# Collision-induced light scattering: limits and scaling for a para-H₂ model at 50 K

## Premises

I keep the part of the spectrum that is quadratic in density. It comes from isolated pairs, bound ones included, with separation $r\mathbf n$ and reduced mass $\mu=m/2$. I use Boltzmann statistics and, until $\hbar$ is introduced, classical motion with $g=e^{-V/kT}$. Polarisabilities are frequency-independent volumes (SI values divided by $4\pi\varepsilon_0$).

The incident light is polarised along $z$, and the scattered light is analysed along $x$ or $z$. For a symmetric pair increment $\Delta\alpha$ with trace $\tau$ and $S=\sum_{ij}\Delta\alpha_{ij}^2$, isotropic averaging gives

$$\langle\Delta\alpha_{xz}^2\rangle=\frac{3S-\tau^2}{30},\qquad \langle\Delta\alpha_{zz}^2\rangle=\frac{2S+\tau^2}{15}.\tag{1}$$

The depolarisation ratio $\rho$ is the $xz$ intensity over the $zz$ intensity. The spectrum $G(\omega)$ is the Fourier transform of $15\mathcal V\langle\Delta\alpha_{xz}(t)\Delta\alpha_{xz}(0)\rangle$ for a pair in a volume $\mathcal V$, normalised to integrate to the $t=0$ value. Positive $\omega$ is the Stokes side, and $M_n=\int\omega^nG\,d\omega$.

My model has $m=$ 2.016 amu and $V=4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$. I assume $\varepsilon/k=$ 35 K, $\sigma=$ 3.0 Å, a polarisability $a=$ 0.8 Å³, and a rigid rotor with even $J$ and $B=$ 60 cm⁻¹. The numbers below belong to this model.

The population ratio of $J=2$ to $J=0$ is $5e^{-6hcB/kT}=$ 1.6 × 10⁻⁴, and it reaches one at 322 K. I therefore put each molecule in the spherical $J=0$ state and treat it as an isotropic, polarisable point.

## Moments and dimensionless groups

With $u=a/r^3$, two mutually induced dipoles have $\alpha_\parallel=2a/(1-2u)$ and $\alpha_\perp=2a/(1+u)$. The increment has anisotropy and trace

$$\beta=\alpha_\parallel-\alpha_\perp=\frac{6a^2}{r^3}(1+u+\dots),\qquad \tau=2u\beta.$$

Since $S=(2\beta^2+\tau^2)/3$, equation (1) gives $\beta^2/15$ and $(4\beta^2/45)(1+5u^2)$. Hence $\rho\to3/4$ as $u\to0$.

The second moment is the mean square rate of change of $\Delta\alpha_{xz}=\beta n_xn_z$. Each relative velocity component has variance $kT/\mu$, and a spherical harmonic of rank $l$ has mean square angular gradient $l(l+1)$ times its mean square. With $l=2$,

$$M_0=\int\beta^2g\,d^3r,\qquad M_2=\frac{kT}{\mu}\int\Big(\beta'^2+\frac{6\beta^2}{r^2}\Big)g\,d^3r.\tag{2}$$

The six quantities $\mu,\sigma,\varepsilon,kT,a,\hbar$ involve three dimensions, leaving three groups:

- $T^*=kT/\varepsilon=$ 1.43
- $\xi=a/\sigma^3=$ 0.0296
- $\Lambda=\hbar/(\sigma\sqrt{\mu\varepsilon})=$ 0.391

I set $s=r/\sigma$, $I_n=\int_0^\infty s^{-n}g\,ds$ and $R=I_6/I_4$. At leading order in $\xi$ the bracket in (2) is $(9+6)\beta^2/r^2$, so

$$M_0=\frac{144\pi a^4}{\sigma^3}I_4,\qquad \Omega^2\equiv\frac{M_2}{M_0}=\frac{15kT}{\mu\sigma^2}R.\tag{3}$$

At this order the width $\Omega$ is independent of $a$. Radial motion supplies 3/5 of $M_2$, and turning of the pair axis supplies 2/5.

## Temperature

**Hot limit.** I put $y=4/T^*$, substitute $\theta=ys^{-12}$ and expand the attractive factor $e^{\sqrt{y\theta}}$:

$$I_n=\frac{y^{-(n-1)/12}}{12}\sum_{j=0}^\infty\frac{y^{j/2}}{j!}\,\Gamma\Big(\frac{n-1}{12}+\frac j2\Big).$$

The first two terms give

$$R=\frac{\Gamma(5/12)}{\Gamma(1/4)}\,y^{-1/6}\big[1+c_1\sqrt y+O(y)\big],$$

with $c_1=\Gamma(11/12)/\Gamma(5/12)-\Gamma(3/4)/\Gamma(1/4)=$ 0.158. Thus the moments (3), of leading order in $\xi$, scale as $M_0\propto T^{1/4}$ and $\Omega\propto T^{7/12}$ for $T^*\gg1$. The series also gives $I_{n+3}/I_n\propto T^{*1/4}$, so the mean of $u=\xi s^{-3}$ is small in this regime provided $\xi T^{*1/4}\ll1$.

**Cold limit.** With $b=s^{-6}$ and $p=(n-7)/6$,

$$I_n=\frac{e^{1/T^*}}{6}\int_0^\infty b^p\,e^{-4(b-1/2)^2/T^*}db.$$

The Gaussian has variance $T^*/8$. Expanding $b^p$ about $1/2$ gives

$$I_n=\frac{\sqrt{\pi T^*}\,e^{1/T^*}}{12\cdot2^p}\Big[1+\frac{p(p-1)}{4}T^*+\dots\Big],\qquad R=2^{-1/3}\Big[1-\frac{5}{36}T^*+\dots\Big].$$

Pairs at the potential minimum now carry the intensity, with $M_0\propto\sqrt T\,e^{\varepsilon/kT}$ and $\Omega\propto T^{1/2}$.

**Crossovers.** Between the two regimes $M_0$ passes through a minimum at $T^*=$ 4.23, or 148 K. The leading terms of $R$ cross at $T^*=[\Gamma(1/4)/\Gamma(5/12)]^6=$ 24.5. At 50 K the two-term cold and hot forms give 0.636 and 0.625. Both lie below the integrated value $R=$ 0.673, which I use from here on.

The integrated $R$, plotted against $T^*$, first falls below its cold limit $2^{-1/3}$, then passes through a shallow minimum and approaches the hot $T^{*1/6}$ law from above. The curve has no other parameter, and by (3) it sets $\Omega^2/T$ at leading order in $\xi$. The model, at $T^*=1.43$, lies in the dip, where neither leading term is accurate, well below their crossing at $T^*=24.5$.

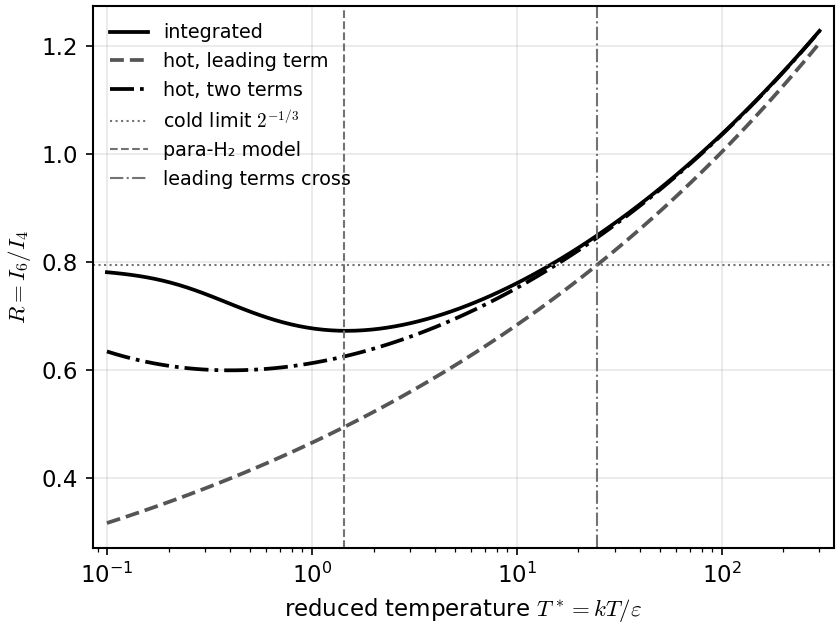

## Polarisability

The pair response has a pole at $r^3=2a$, which reaches $r=\sigma$ at $\xi=1/2$. I restrict the model to $\xi\ll1/2$ and define its moments by expanding in $u$ term by term.

To first order, $\beta^2$ gains a factor $1+2u$ and the bracket in (2) gains $1+16u/5$. Averaging gives

$$\frac{\delta M_0}{M_0}=2\xi\frac{I_7}{I_4},\qquad \frac{\delta M_2}{M_2}=\frac{16}{5}\xi\frac{I_9}{I_6},\qquad \rho=\frac34\Big(1-5\xi^2\frac{I_{10}}{I_4}+\dots\Big).$$

The moments change at first order in $\xi$, and $\rho$ changes at second order.

## Quantum motion

For a function $f$ of position, $[f,[H,f]]=(\hbar^2/\mu)|\nabla f|^2$, and the first moment of its spectrum is $\langle[f,[H,f]]\rangle/2\hbar$. Therefore

$$M_1=\frac{\hbar}{2\mu}\int\Big(\beta'^2+\frac{6\beta^2}{r^2}\Big)g\,d^3r.$$

At leading order in $\hbar$ I insert the classical $g$ and obtain

$$\frac{M_1}{M_0}=\frac{q\,\Omega}{2},\qquad q=\frac{\hbar\Omega}{kT}=\Lambda\sqrt{\frac{15R}{T^*}}.$$

Detailed balance gives $G(-\Omega)/G(\Omega)=e^{-q}$. The two sides are nearly equal for $q\ll1$, and the Stokes side dominates for $q\gg1$. The crossover $q=1$ lies at 54.0 K.

For the intensity I use the Wigner–Kirkwood expansion, which requires a smooth potential. At order $\hbar^2$ it multiplies $g$ by

$$1+\frac{\hbar^2}{12\mu(kT)^2}\Big(\frac{V'^2}{2kT}-\nabla^2V\Big).$$

Integrating by parts twice, with $\nabla^2s^{-6}=30s^{-8}$, gives the relative change of $M_0$:

$$\delta_Q=\frac{\Lambda^2}{24T^*}\,\frac{60I_6-K}{I_4},\qquad K=\int_0^\infty s^{-4}\Big(\frac{1}{kT}\frac{dV}{ds}\Big)^2g\,ds.$$

In the hot limit the squared slope becomes $144\theta^2/s^2$. Then $K\to85I_6$ and $\delta_Q\to-5q^2/72\propto T^{-5/6}$.

In the cold limit the curvature of the well gives $K/I_4\to72\cdot2^{-1/3}/T^*$, so $\delta_Q\to-3\cdot2^{-1/3}\Lambda^2/T^{*2}$. This asymptote reaches unit magnitude at 21.1 K. The classical cold regime therefore requires $\Lambda\ll T^*\ll1$.

## Rotational wings of tetrahedral partners

A dipole–quadrupole polarisability adds $\tfrac13A_{ijk}\partial_jE_k$ to the induced dipole $aE_i$. An inversion centre forbids it, so my H₂ model has no such term. For a tetrahedral molecule, in its cubic axes, $A_{ijk}=A$ when the three indices differ and is zero otherwise. I keep $V$ isotropic.

The field gradient of the partner's induced dipole is proportional to $\partial_i\partial_j\partial_kr^{-1}$. Adding the reciprocal, transposed term gives, up to an overall sign,

$$\Delta\alpha_{ij}=\frac{a}{r^4}\big[5(w_in_j+n_iw_j)-4n_kA_{ijk}\big],\qquad w_i=A_{ijk}n_jn_k.$$

With $\chi=\mathbf w\cdot\mathbf n$ and the factor $a/r^4$ removed, $\tau=10\chi$ and $S=50\chi^2-30w^2+\frac{16}{3}A_{ijk}A_{ijk}$. The sphere averages $\langle\chi^2\rangle=\frac{12}{35}A^2$ and $\langle w^2\rangle=\frac{4}{5}A^2$ give $\langle\tau^2\rangle=\frac{240}{7}A^2$ and $\langle S\rangle=\frac{176}{7}A^2$.

Both molecules contribute, and cross terms vanish because their orientations are independent. Equation (1) then yields

$$\langle\Delta\alpha_{xz}^2\rangle=\frac{12}{5}\frac{a^4}{r^6}+\frac{96}{35}\frac{a^2A^2}{r^8}+\dots,\qquad \langle\Delta\alpha_{zz}^2\rangle=\frac{16}{5}\frac{a^4}{r^6}+\frac{1184}{105}\frac{a^2A^2}{r^8}+\dots$$

The $A$ term has $\rho=9/37$. It is of rank 3 in one molecule's orientation, so the triangle rule allows $|\Delta J|\le3$ for that molecule.

For classical spherical tops with moment of inertia $\Theta$, two more groups enter: $\zeta=A/(a\sigma)$ and $\nu=\mu\sigma^2/\Theta$. The depolarised intensity of the $a^2A^2$ wing relative to the translational band is $\eta=\tfrac87\zeta^2R$.

The argument behind (2), applied to $r^{-4}$ and rank 3, gives $(16+12)/r^2$ for translation and $12kT/\Theta$ for rotation. The wing's mean square frequency is

$$\Omega_A^2=\frac{12kT}{\mu\sigma^2}(\nu+\nu_c),\qquad \nu_c=\frac{7I_8}{3I_6}.$$

For $\nu\gg\nu_c$ the width is $\sqrt{12kT/\Theta}\,(1+\nu_c/2\nu+\dots)$. For $\nu\ll\nu_c$ it is the translational value times $1+\nu/2\nu_c+\dots$

At the same $T^*$ the crossover is $\nu_c=$ 1.79. For an assumed $\zeta=$ 0.1 and $\nu=$ 40, I find $\eta=$ 0.00769 and $\Omega_A/\Omega=$ 7.05. This wing matches the translational band in $M_2$ at $\zeta=$ 0.162.

## The para-H₂ model at 50 K

| Quantity | Value |
|---|---|
| $M_0$ from (3) | 3.69 Å⁹ |
| $\Omega/2\pi c$ from (3) | 36.1 cm⁻¹ |
| Mean Stokes shift $q\Omega/4\pi c$ | 18.8 cm⁻¹ |
| $q$ | 1.04 |
| $G(-\Omega)/G(\Omega)$ | 0.35 |
| Order-$\xi$ change of $M_0$ | 3.5 % |
| Order-$\xi$ change of $M_2$ | 6.6 % |
| $\rho$ through order $\xi^2$ | 0.7486 |
| Order-$\hbar^2$ change of $M_0$, $\delta_Q$ | −24 % |

The model lies on the quantum side of $q=1$. Its order-$\hbar^2$ term lowers $M_0$ by more than the order-$\xi$ term raises it.